\section{Field acceleration and curvature of multiphonon capture}

An electron in the channel of a transistor can be captured by a defect in the gate oxide. When capture proceeds over the crossing point of two equal parabolas, the logarithm of the capture time is a quadratic function of the oxide field. This page derives its slope and curvature, finds the limits in each parameter, and evaluates them for a model trap in an HfO$_2$ gate layer.

\subsection{Model and conventions}

Let $Q$ be a dimensionless configuration coordinate, scaled so that the two energy minima lie at $Q=0$ (electron in the channel) and $Q=1$ (electron in the trap):
\begin{equation}
V_1(Q)=E_R Q^2,\qquad V_2(Q)=E_R(Q-1)^2+D .
\end{equation}
Here $E_R>0$ is the relaxation energy, and the level offset $D$ is the energy of the captured minimum minus that of the initial minimum. The trap lies at depth $x$ from the channel interface, in a uniform field $F$. The elementary charge is $q>0$, and $F$ is positive when the electric force on an electron points from the channel into the oxide. The offset is then
\begin{equation}
D=D_0-qFx .
\end{equation}
The premises are:
\begin{itemize}
\item the capture time has the Arrhenius form $\tau_c=\tau_0\,e^{B/kT}$, with $B$ the classical barrier from $V_1$ to $V_2$;
\item $\tau_0$, $E_R$ and $D_0$ do not depend on $F$;
\item $|D|<E_R$, so that the crossing lies between the two minima.
\end{itemize}

\subsection{Barrier, slope and curvature}

Setting $V_1=V_2$ cancels the terms in $Q^2$ and leaves $2E_RQ=E_R+D$. The crossing is at $Q_\times=(E_R+D)/(2E_R)$, and its height above the initial minimum is
\begin{equation}
B=E_RQ_\times^2=\frac{(E_R+D)^2}{4E_R}.
\end{equation}
With $dD/dF=-qx$, two differentiations of $\ln\tau_c=\ln\tau_0+B/kT$ give
\begin{equation}
\frac{d\ln\tau_c}{dF}=-\frac{qx}{2kT}\left(1+\frac{D}{E_R}\right)\equiv-\gamma,
\qquad
\frac{d^2\ln\tau_c}{dF^2}=\frac{(qx)^2}{2E_RkT}\equiv\kappa .
\end{equation}
The field acceleration $\gamma$ is positive throughout $|D|<E_R$, so a larger field shortens capture. The curvature $\kappa$ is positive and independent of $F$ and $D_0$.

Emission gives a check. Its barrier, measured from the captured minimum, is $B-D=(E_R-D)^2/(4E_R)$. With a field-independent prefactor, $d\ln\tau_e/dF=(qx/2kT)(1-D/E_R)$. The difference of the two slopes is
\begin{equation}
\frac{d}{dF}\ln\frac{\tau_c}{\tau_e}=-\frac{qx}{kT},
\end{equation}
which is the field derivative of $D/kT$, as detailed balance requires. The relaxation energy drops out of this difference.

\subsection{Dimensional analysis}

The field enters through the energy $qFx$. The six quantities $\tau_c,\tau_0,E_R,D_0,qFx,kT$ contain two independent dimensions, time and energy, and therefore form four dimensionless groups. A convenient set is
\begin{equation}
\frac{\tau_c}{\tau_0},\qquad \lambda=\frac{E_R}{kT},\qquad \frac{D_0}{E_R},\qquad \frac{F}{F_R}\quad\text{with}\quad F_R=\frac{E_R}{qx}.
\end{equation}
The offset and the field combine into one variable, $s=1+D/E_R$, which runs from 0 to 2:
\begin{equation}
\ln\frac{\tau_c}{\tau_0}=\frac{\lambda s^2}{4},\qquad \gamma F_R=\frac{\lambda s}{2},\qquad \kappa F_R^2=\frac{\lambda}{2}.
\end{equation}
All traps that satisfy the premises thus share one parabola when $\lambda^{-1}\ln(\tau_c/\tau_0)$ is plotted against $s$.

In terms of the field itself, define
\begin{equation}
F_{\max}=\frac{E_R+D_0}{qx},\qquad F_T=\frac{2\sqrt{E_RkT}}{qx}.
\end{equation}
The result becomes
\begin{equation}
\ln\frac{\tau_c}{\tau_0}=\left(\frac{F_{\max}-F}{F_T}\right)^2 .
\end{equation}
The barrier vanishes at $F_{\max}$, and $F_T$ is the thermal field scale. The other end of the window is $F_{\min}=(D_0-E_R)/(qx)$, and the window has width $2F_R$.

\subsection{Limits in the level offset}

Let $\varepsilon>0$ be a small energy. Inserting the offset into $B$ and $\gamma$ gives three regimes:

\begin{tabular}{lll}
Offset & Barrier $B$ & Acceleration $\gamma$ \\
\hline
$D=-E_R+\varepsilon$ & $\varepsilon^2/(4E_R)$ & $(qx/2kT)\,\varepsilon/E_R$ \\
$|D|\ll E_R$ & $E_R/4+D/2+D^2/(4E_R)$ & $(qx/2kT)(1+D/E_R)$ \\
$D=E_R-\varepsilon$ & $E_R-\varepsilon+\varepsilon^2/(4E_R)$ & $(qx/kT)(1-\varepsilon/2E_R)$
\end{tabular}

The limiting accelerations are $0$, $qx/2kT$ and $qx/kT$. Let a crossover be the point where $\gamma$ is midway between two neighbouring limits. The crossovers then lie at $D=-E_R/2$ and $D=+E_R/2$, that is, at $F=F_{\max}-F_R/2$ and $F=F_{\max}-3F_R/2$. A change of $D_0$ at fixed $E_R$, $x$ and $T$ shifts the parabola along the field axis by $\Delta D_0/(qx)$ and leaves its shape unchanged.

\subsection{Limits in the field}

\textbf{Small field.} For $|D_0|<E_R$ the point $F=0$ lies in the window. Since $\gamma$ is linear in $F$ and vanishes at $F_{\max}$,
\begin{equation}
\gamma(F)=\gamma(0)\left(1-\frac{F}{F_{\max}}\right).
\end{equation}
The relative correction to the zero-field acceleration is $-F/F_{\max}$, and it reaches one half at $F_{\max}/2$.

\textbf{Large field.} When $F_{\max}-F<F_T$, the barrier is below $kT$. Expanding the exponential gives
\begin{equation}
\frac{\tau_c}{\tau_0}=1+\left(\frac{F_{\max}-F}{F_T}\right)^2+\dots
\end{equation}
The approach to $\tau_0$ is quadratic in the remaining field.

\textbf{Extrapolation.} Let $\gamma_s$ be the acceleration at a stress field $F_s$, and go down in field by $\Delta$. Because the logarithm is quadratic, its expansion ends at second order:
\begin{equation}
\ln\frac{\tau_c(F_s-\Delta)}{\tau_c(F_s)}=\gamma_s\Delta+\frac{\kappa\Delta^2}{2}.
\end{equation}
A straight line that keeps $\gamma_s$ predicts a capture time that is too short by the factor $e^{\kappa\Delta^2/2}=e^{(\Delta/F_T)^2}$. This factor equals $e$ at $\Delta=F_T$, so the thermal field scale also limits the range of a linear extrapolation.

\subsection{Limits in the temperature}

At fixed energies, $\gamma$ and $\kappa$ are both proportional to $1/T$. A small warming $\delta T$ multiplies each by $1-\delta T/T+\dots$. Two crossover temperatures follow.
\begin{itemize}
\item At $T_B=B/k$ the barrier equals $kT$. For $T\gg T_B$, $\tau_c/\tau_0=1+T_B/T+\dots$; for $T\ll T_B$ the exponential is large.
\item At $T_\Delta=(qx\Delta)^2/(4E_Rk)$ the curvature over a field step $\Delta$ contributes a factor $e$. The exponent of the extrapolation error is $T_\Delta/T$, so cooling increases the error.
\end{itemize}

\subsection{Limits in the depth}

Take $F>0$ and $|D_0|<E_R$, and write $s_0=1+D_0/E_R$. The speed-up relative to zero field is
\begin{equation}
\ln\frac{\tau_c(0)}{\tau_c(F)}=\frac{qFx\,s_0}{2kT}-\frac{(qFx)^2}{4E_RkT}.
\end{equation}
\textbf{Shallow trap.} The first term alone reaches 1 at $x_1=2kT/(qFs_0)$. Inserting $x_1$ into the second term gives $kT/(E_Rs_0^2)$, which must be made up by a slightly larger depth. To first order in this ratio, the speed-up reaches a factor $e$ at
\begin{equation}
x_e=x_1\left(1+\frac{kT}{E_Rs_0^2}+\dots\right).
\end{equation}
\textbf{Deep trap.} The barrier vanishes at $x_{\max}=(E_R+D_0)/(qF)$. At fixed field, $\gamma$ is proportional to $x(x_{\max}-x)$. It therefore rises with depth, peaks at half of $x_{\max}$, and falls again:
\begin{equation}
x_*=\frac{E_R+D_0}{2qF},\qquad \gamma_*=\frac{(E_R+D_0)^2}{8E_RkT\,F}.
\end{equation}
At $x_*$ the offset is $(D_0-E_R)/2$, which lies inside the window. Beyond $x_*$ the falling barrier slope outweighs the longer lever arm $x$. The curvature $\kappa$ has no such maximum and grows as $x^2$.

\subsection{Limits in the relaxation energy}

Hold $D\neq0$ fixed. For $E_R\gg|D|$ the barrier tends to $E_R/4+D/2$ with correction $D^2/(4E_R)$. The acceleration tends to $qx/2kT$ with relative correction $D/E_R$, and the curvature falls as $1/E_R$.

The lower end of the range is $E_R=|D|$. With $E_R=|D|(1+\eta)$ and small $\eta>0$,
\begin{equation}
B=\max(D,0)+\frac{|D|\eta^2}{4}+\dots,\qquad
\gamma=\frac{qx}{2kT}\left[1+\frac{D}{|D|}(1-\eta+\dots)\right].
\end{equation}
The barrier departs from its limit quadratically and the acceleration linearly. The crossover defined above lies at $E_R=2|D|$.

\subsection{Numbers for a model trap}

The model trap lies 2 nm deep in an HfO$_2$ gate layer at 350 K. Its relaxation energy, 1 eV, and its zero-field offset, 0.6 eV, are assumed. The results belong to this model and are not measured properties of HfO$_2$. Two fields are compared: a use field $F_u$ of 0.2 V/nm and a stress field $F_s$ of 0.5 V/nm.

The thermal energy is 30.2 meV, so $\lambda$ is 33.2. The field scales are $F_R$ = 0.500 V/nm and $F_T$ = 0.174 V/nm. The window runs from −0.200 to 0.800 V/nm. The curvature is 66.3 nm$^2$/V$^2$ at both fields.

\begin{tabular}{lll}
Quantity & Use field & Stress field \\
\hline
$D$ (eV) & 0.200 & −0.400 \\
$B$ (eV) & 0.360 & 0.0900 \\
$\gamma$ (nm/V) & 39.8 & 19.9 \\
$T_B$ (K) & 4180 & 1040 \\
$x_*$ (nm) & 4 & 1.60
\end{tabular}

The offset crossovers lie at 0.0500 and 0.550 V/nm. Both fields fall between them, in the regime where $\gamma$ is closest to $qx/2kT$.

The trap is shallower than $x_*$ at the use field and deeper than $x_*$ at the stress field. A slightly deeper trap with the same $E_R$ and $D_0$ would therefore have a larger $\gamma$ at use and a smaller one at stress. At the use field, the speed-up relative to zero field reaches a factor $e$ at a depth of 0.191 nm.

From stress to use, the capture time grows by a factor of 7720. The straight line drawn with the stress slope predicts 391, which is too short by a factor of 19.8. The corresponding $T_\Delta$ is 1040 K, above the operating temperature.

The logarithm $\ln(\tau_c/\tau_0)$ is plotted against the oxide field for the model trap, together with its tangent at the stress field; the temperature of 350 K, the depth of 2 nm, $E_R$ = 1 eV and $D_0$ = 0.6 eV are held fixed. The two curves touch at $F_s$ and separate toward lower fields, where the parabola rises above the straight line. At the use field the gap is 2.98, the logarithm of the extrapolation error.

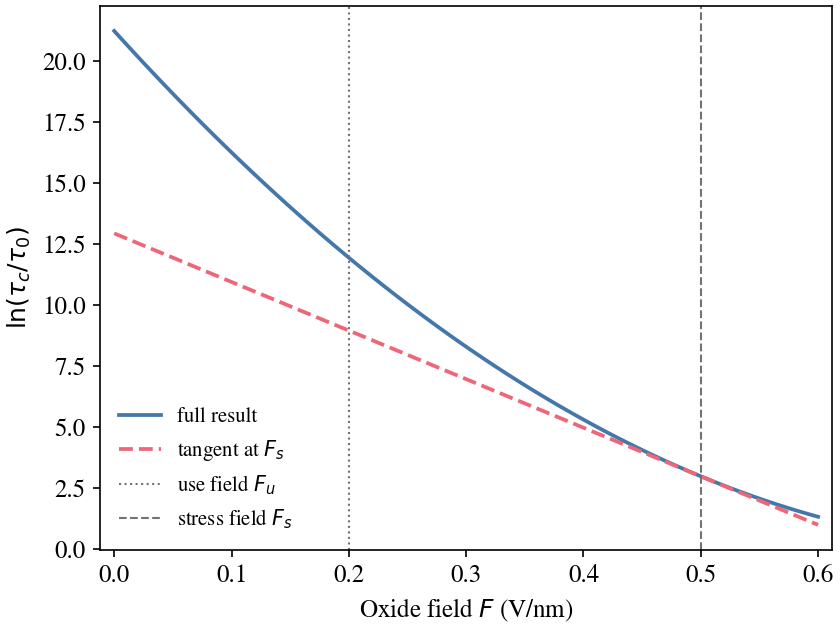

\subsection{Reading the barrier from slope and curvature}

Dividing $\gamma^2$ by $2\kappa$ cancels the prefactor $(qx)^2$, and dividing $\gamma$ by $\kappa$ gives the distance to the end of the window:
\begin{equation}
\frac{\gamma^2}{2\kappa}=\frac{B}{kT}=\ln\frac{\tau_c}{\tau_0},\qquad
\frac{\gamma}{\kappa}=F_{\max}-F .
\end{equation}
Under the stated premises, the slope and curvature at one field thus fix the barrier in units of $kT$ and the field at which it vanishes, without separate knowledge of $x$, $E_R$ or $D_0$. For the model trap at the use field, $\gamma^2/(2\kappa)$ is 11.9 and $\gamma/\kappa$ is 0.600 V/nm.